THE SITE-RESOLVED GREEN'S FUNCTION FOR FULL CELL POTENTIALS

1. Premises and notation

The Green's function of a solid gives its electron density. We bring it into a form in which each atomic cell is solved by itself and one matrix joins the cells. There are four premises.

(a) An electron of mass mₑ moves in a real, bounded, local potential V that does not depend on spin. Energies are multiplied by 2mₑ/ħ², so the Hamiltonian is −∇² + V and the energy is E = k².

(b) V vanishes outside a finite number of bounded convex cells. The cells do not overlap, but they may share faces and fill a region without gaps. Cell n has a centre R_n in its interior. Its bounding sphere is the smallest sphere about R_n that contains it. Bounding spheres may overlap.

(c) Im E > 0, and k is the root with Im k > 0. Real energies are reached as limits from above.

(d) The cell t-matrices, defined in Section 4, are invertible.

A point in cell n is X = R_n + r, with ρ = |r| and direction r̂. Of two vectors r and r′, the shorter is r< and the longer is r>. The label L stands for an angular momentum l and one of its 2l + 1 orientations, and Y_L are real orthonormal spherical harmonics. With the spherical Bessel function j_l and the outgoing Hankel function h_l = j_l + iy_l, we write j_L(r) = j_l(kρ)Y_L(r̂) and h_L(r) = h_l(kρ)Y_L(r̂). The mark ᵀ transposes a matrix or exchanges the arguments of a kernel, without complex conjugation.

The Green's function is G = (E + ∇² − V)⁻¹. For V = 0 it is

G₀(X, X′) = −exp(ik|X − X′|)/(4π|X − X′|),   (1)

and the two are linked by the Dyson equation

G = G₀ + G₀VG.   (2)

Because V vanishes elsewhere, (2) closes on points within the cells, and we restrict all kernels to such points. The size of a kernel O is measured by the norm ‖O‖² = ∬|O|² d³X d³X′.

The norm of G₀ is finite, since 1/|X − X′|² is integrable in three dimensions. Hence G₀V is a compact operator. A null vector of 1 − G₀V would give an eigenfunction of a Hermitian Hamiltonian with a non-real energy, which is impossible. By the Fredholm alternative, 1 − G₀V has a bounded inverse, and (2) has one solution.

2. Separating one cell from the rest

Split G₀ = D + B. The part D equals G₀ when both points lie in the same cell and is zero otherwise. The part B carries the wave between different cells. Define

A = (1 − DV)⁻¹,   T = VA,   G_s = AD.

None of these connects different cells. G_s obeys G_s = D + DVG_s, so it is the Green's function of each cell taken alone. Since D and V are symmetric, T is symmetric and Aᵀ = 1 + TD.

Put C = 1 + VG. Equation (2) becomes (1 − DV)G = D + BC, that is

G = G_s + ABC.   (3)

Multiply (3) by V and add 1 to obtain C = Aᵀ + TBC. Solving for C and inserting it in (3) gives

G = G_s + AB(1 − TB)⁻¹Aᵀ.   (4)

This is pure algebra, so it also holds when D is replaced by a symmetric truncated kernel and B by another truncated kernel, provided the inverses exist. We now choose truncations that turn (4) into a finite matrix problem.

3. Expanding the free propagator

Within one cell, the partial-wave expansion of (1) is

D(r, r′) = −ik Σ_L j_L(r<) h_L(r>).   (5)

We cut all sums over L at l ≤ λ. In (5) this projects a square-integrable kernel on the first members of a complete orthogonal set, so the error tends to zero in norm as λ → ∞.

Between cells n and m, put R_nm = R_n − R_m. The addition theorem for spherical waves expands G₀ about both centres when |r| + |r′| < |R_nm|. Points in touching cells can violate this condition, so we use convexity instead.

Two convex cells without common interior points are separated by a plane. Let u be its unit normal, pointing from cell m to cell n. The separation Δ = R_nm + r − r′ of two interior points then has u·Δ > 0, which is the condition for Weyl's plane-wave representation:

G₀ = −(1/8π²) ∫ d²q exp(iK·Δ)/γ,
K = q + iγu,   γ = √(q² − k²),   Re γ > 0.   (6)

Here q is a two-dimensional wave vector in the plane, and K·K = k². We cut the integral at q ≤ Q and call this the outer truncation.

To bound the omitted part δB, let z and z′ be the distances of the two points from the plane. By Parseval's theorem, the integral of |δB|² over all sideways positions of X′ is

(1/16π²) ∫ d²q exp[−2(z + z′) Re γ]/|γ|²,   taken over q > Q.

Integrating z and z′ from 0 to ∞ replaces the exponential by 1/(2 Re γ)². The sideways position of X contributes at most the area S of the projection of cell n on the plane. For Q > |k| we have |γ|² ≥ (Re γ)² ≥ q² − |k|², and the remaining integral gives

‖δB‖² ≤ S/[64π(Q² − |k|²)].   (7)

The error tends to zero as Q → ∞, even when the cells share a face.

Each plane wave that is kept has the expansion

exp(iK·r) = 4π Σ_L i^l Y_L(K/k) j_L(r),

where Y_L is evaluated as a polynomial in the components of the complex unit vector K/k. For q ≤ Q these polynomials grow at most geometrically with l, while j_l falls factorially. The sum therefore converges uniformly over the cell. Using it for r, and its counterpart with (−i)^l for −r′, turns the truncated (6) into

B(r, r′) = Σ_LL′ j_L(r) g^nm_LL′ j_L′(r′),   (8)

g^nm_LL′ = −2 i^(l−l′) ∫ d²q Y_L(K/k) Y_L′(K/k) exp(iK·R_nm)/γ,   (9)

with the integral over q ≤ Q and with g^nn = 0. The numbers g are the structure constants. They contain the energy and the geometry, and no potential. The sums over L in (5) and (8) are the internal sums.

4. Solving one cell

In this section and the next, D and B are the kernels truncated at λ and Q. Take one cell with its own potential, set to zero outside the cell, and drop the cell index. Define the regular solutions and the t-matrix by

Ψ_L = A j_L,   t_LL′ = ∫ j_L T j_L′ d³r = ∫ j_L V Ψ_L′ d³r.   (10)

The matrix t is symmetric because T is. The function Ψ_L obeys Ψ_L = j_L + DVΨ_L, and the right side continues it beyond the cell. It contains harmonics up to λ, so we can write

Ψ_L(r) = Σ_L′ Y_L′(r̂) Ψ_L′L(ρ).

The same rule links every radial matrix below to a set of functions of r. Applying ∇² + E shows that the matrix Ψ(ρ) solves the coupled radial equations

ρ⁻² ∂(ρ² ∂F) + [E − l(l + 1)/ρ² − V̂(ρ)]F = 0.   (11)

Here ∂ = d/dρ, the term with l is a diagonal matrix, and V̂_LL′(ρ) is the integral of Y_L V Y_L′ over directions. The shape of the cell enters through V̂, which is real and symmetric. A spherical potential makes V̂ and t diagonal; a general cell potential couples different L.

Outside the bounding sphere, r is the longer vector in (5), and (10) gives

Ψ = j − ik h t,   (12)

where j and h are the diagonal matrices of j_l(kρ) and h_l(kρ). Let H and J be the solutions of (11) that equal h and j outside the bounding sphere, continued inward.

To build G_s from these solutions, consider the Wronskian

W[F₁, F₂] = ρ²(F₁ᵀ ∂F₂ − ∂F₁ᵀ F₂).

By (11) and the symmetry of V̂, its derivative vanishes, so we may evaluate it outside the bounding sphere. There W[j, h] = i/k. With (12) and t = tᵀ we find

W[Ψ, H] = i/k,   W[Ψ, Ψ] = t − tᵀ = 0,   W[H, H] = 0.

Form the block matrix Γ with first row (Ψ, H) and second row (ρ²∂Ψ, ρ²∂H), and the block matrix Ω with rows (0, 1) and (−1, 0). The three Wronskians say that ΓᵀΩΓ = (i/k)Ω. Inverting both sides and using Ω⁻¹ = −Ω gives ΓΩΓᵀ = (i/k)Ω. The first block column of this equation reads

ΨHᵀ = HΨᵀ,   ρ²(∂H Ψᵀ − ∂Ψ Hᵀ) = i/k.   (13)

Now take the radial matrix that equals −ikΨ(ρ)H(ρ′)ᵀ for ρ < ρ′ and −ikH(ρ)Ψ(ρ′)ᵀ for ρ > ρ′. It solves (11) on both sides of ρ′, is regular at the centre and is outgoing outside. By (13) it is continuous at ρ = ρ′, and ρ² times its derivative jumps by the unit matrix, as a point source requires. It is therefore the Green's function of the cell:

G_s(r, r′) = −ik Σ_L Ψ_L(r<) H_L(r>).   (14)

Finally, use premise (d) to define Z = Ψt⁻¹. This solution is regular at the centre, and outside the bounding sphere

Z = j t⁻¹ − ik h,   J = j.   (15)

The matrices Ψ and J − ikHt solve (11) and agree outside the sphere, so they agree everywhere. Hence −ikH = Z − Jt⁻¹. Inserting this and Ψ = Zt in (14), and using the symmetry of t, gives

G_s(r, r′) = Σ_LL′ Z_L(r) t_LL′ Z_L′(r′) − Σ_L Z_L(r<) J_L(r>).   (16)

5. Joining the cells

Collect the functions j_L of all cells, each confined to its own cell, in a row ĵ. Then (8) is B = ĵgĵᵀ. By (10), Aĵ is the row of all Ψ_L, and ĵᵀTĵ is the block-diagonal matrix t made of the cell t-matrices.

It follows that ĵᵀ(1 − TB) = (1 − tg)ĵᵀ, and therefore

B(1 − TB)⁻¹ = ĵ g(1 − tg)⁻¹ ĵᵀ.

Equation (4) becomes

G = G_s + Ψ g(1 − tg)⁻¹ Ψᵀ,   (17)

with Ψ now the row of functions. Define the scattering-path matrix

τ = (t⁻¹ − g)⁻¹.   (18)

It obeys τ = t + tgτ: a wave leaves a cell after a single scattering there, or after arriving from a scattering in another cell. Since τt⁻¹ = (1 − tg)⁻¹, we have

g(1 − tg)⁻¹ = t⁻¹τt⁻¹ − t⁻¹.

The second term of (17) is thus ZτZᵀ − ZtZᵀ. Its part −ZtZᵀ connects points of the same cell and cancels the first term of (16). What remains is the site-resolved Green's function:

G(R_n + r, R_m + r′) = Σ_LL′ Z^n_L(r) τ^nm_LL′ Z^m_L′(r′) − δ_nm Σ_L Z^n_L(r<) J^n_L(r>).   (19)

The functions Z and J belong to one cell and are fixed by (11) and (15). All information about the other cells enters through τ.

6. Removing the truncations

Let G̃₀ be the truncated free kernel and G̃ the solution (19) that belongs to it. Subtracting the two Dyson equations gives

G̃ − G = (1 − G̃₀V)⁻¹ (G̃₀ − G₀)(1 + VG).   (20)

Let λ → ∞ at fixed Q. The error of (5) vanishes, and (8) converges uniformly to the truncated Weyl integral. The remaining error is bounded by (7) for each of the finitely many pairs of cells, and it vanishes as Q → ∞.

Thus G̃₀ tends to G₀ in norm. Since 1 − G₀V has a bounded inverse, the inverse in (20) exists and stays bounded once the error is small enough. Hence ‖G̃ − G‖ → 0.

This is the extension to full cell potentials. Under premises (a) to (d), equation (19) with non-diagonal cell t-matrices converges to G in the mean square, provided the internal sums are converged before the outer truncation is lifted. No near-field correction has to be added for overlapping bounding spheres.

Each structure constant has a limit as Q → ∞, because u·R_nm > 0 makes the integrand of (9) decay exponentially. These limits are the coefficients of the addition theorem, since both expansions represent G₀ for small r and r′. If the bounding spheres are separated by gaps, that theorem converges uniformly, and we may put Q = ∞ from the start.

For overlapping spheres the order can matter in (8). Take k → 0 and two cells with d = |R_nm| that each contain a point on the line of centres, a distance s from the cell's own centre on the side away from the other cell. With Q = ∞ the series (8) is the double Taylor series of (1). Its terms with l = l′ have the size

[(2l)!/(l!)²] (s/d)^(2l)/(4πd).

The ratio of successive terms tends to (2s/d)², so they grow without bound if 2s > d. At finite Q the series converges for the same points.

The ratio s/d is varied in the figure, which shows the size of the terms with l = l′ = 2, 4, 8 and 12 in units of 1/(4πd), for k → 0 and Q = ∞. For 2s < d the terms fall with increasing l. The curves cross a little beyond 2s = d, and further out the highest l gives the largest term, which is why the internal sums must be converged before the outer truncation is lifted.

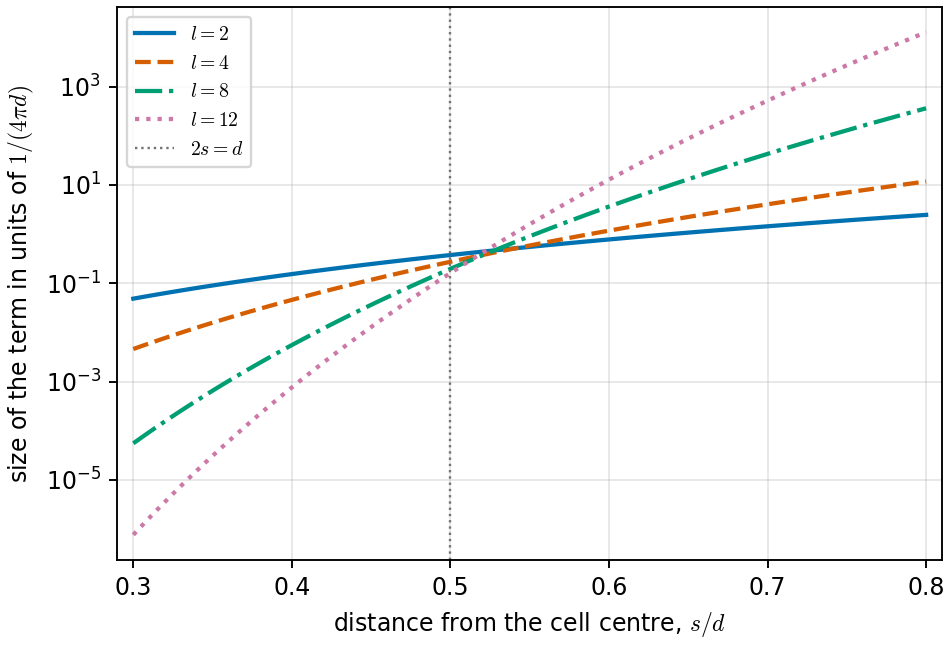

We need two of the limiting structure constants below. Label the l = 0 harmonic by s and the l = 1 harmonics by α = x, y, z, with Y_s = 1/√(4π) and Y_α = √(3/4π) r̂_α. For two s channels, (9) is 4π times (6). The factor iK_α/k of a p channel acts as 1/k times a derivative with respect to R_nm, and the derivative of h₀ is −h₁. With v the unit vector from centre n to centre m,

g^nm_ss = −exp(ikd)/d,   g^nm_αs = g^mn_sα = −i√3 k h₁(kd) v_α.   (21)

7. Illustration: the electric field gradient in a model hcp metal

Take one site of a hexagonal close-packed (hcp) metal, such as a grain of a metal line, with its twelve neighbours. All parameters are assumed, so the results belong to the model and are not values for zinc or any other real metal.

Six neighbours lie in the basal plane at distance a and at multiples of π/3 in azimuth. Six lie at heights ±c/2, at distance a/√3 from the z axis, and at azimuths π/6, 5π/6 and 3π/2. We assume a = 0.27 nm and three ratios c/a: 1.55, the ideal value √(8/3), and 1.85.

Each cell is a sphere of assumed radius b = 0.12 nm, holding a flat well V = −U of assumed depth 10 eV. States are filled at zero temperature up to an assumed Fermi energy E_F, which lies 4 eV above the potential between the wells. The central well acts on s and p waves, and the other wells act on s waves. This defines a Hermitian model with no states below −U, for which (19) applies with λ = 1 at the centre and λ = 0 elsewhere. The spheres are separated by gaps, so (21) applies.

Inside a well the wave number is p = √(E + U). Matching the value and slope of Z to (15) at ρ = b gives

1/t_l = ik P_l/N_l,   Z_l(ρ) = −j_l(pρ)/(b²N_l),
N_l = k j_l′(kb) j_l(pb) − p j_l(kb) j_l′(pb),   (22)

where a prime on a Bessel function is its derivative. P_l is N_l with h_l and h_l′ in place of j_l and j_l′ at the argument kb.

The cluster has a threefold axis and a horizontal mirror plane. The central block of τ is therefore diagonal, with τ_x = τ_y. Eliminating the neighbours from (18) gives

τ_α = 1/(1/t₁ − σ_α),   σ_α = w_αᵀ M⁻¹ w_α.   (23)

M is the 12 × 12 matrix 1/t₀ − g_ss among the neighbours. The column w_α holds the constants g_αs from the centre to each neighbour.

The electric field gradient is the traceless part of the second derivatives of the electrostatic potential at the nucleus. By Coulomb's law, the electrons inside the central sphere, of charge −e and density nₑ, contribute

Φ_zz = −(e/4πε₀) ∫ nₑ(r) (3cos²θ − 1)/ρ³ d³r,
nₑ(r) = −(2/π) Im ∫ G(r, r; E) dE.   (24)

Here θ is measured from the z axis, and the factor 2 counts spin. The energy integral runs from below the spectrum to E_F, just above the real axis. We evaluate the part of (24) carried by the s and p channels.

For a spherical well, the ZJ term of (19) and the s term are isotropic and drop out. The integral of Y_α²(3cos²θ − 1) over directions is 4/5 for z and −2/5 for each of x and y. Therefore

Φ_zz = (e/4πε₀)(8/5π) Im ∫ (τ_z − τ_x) I(E) dE,   (25)

where I(E) is the integral of Z₁²/ρ from 0 to b. The derivative of j₀(ξ)² + j₁(ξ)² is −4j₁(ξ)²/ξ, so

I(E) = [1 − j₀(pb)² − j₁(pb)²]/(4b⁴N₁²).   (26)

G is analytic for Im E > 0, so Cauchy's theorem lets us move the path of (25). We take a straight line in k from i√(2U) to √E_F, with dE = 2k dk. At real positive energies Z₁ and J₁ are real. By (19), the density of states in the central orbital p_α is then −Im τ_α times a factor that depends on the energy but is the same for x, y and z. The results are:

c/a      −Im τ_x at E_F (nm)      −Im τ_z at E_F (nm)      Φ_zz (V/nm²)
1.55      0.00133      0.00136      −9.74
1.633      0.00133      0.00132      0.494
1.85      0.00134      0.00131      22.9

By (24), a positive Φ_zz means that each in-plane p orbital holds more electron density, weighted by 1/ρ³, than the p_z orbital. A negative value means the reverse.

At the ideal ratio all twelve neighbours lie at distance a, and the sums of v_x² and of v_z² over them both equal 4. If the off-diagonal elements of M were dropped, σ_x would equal σ_z and (25) would vanish. The model's value of 0.494 V/nm² at this ratio therefore comes from paths on which the electron passes from one neighbour to another before it returns to the centre.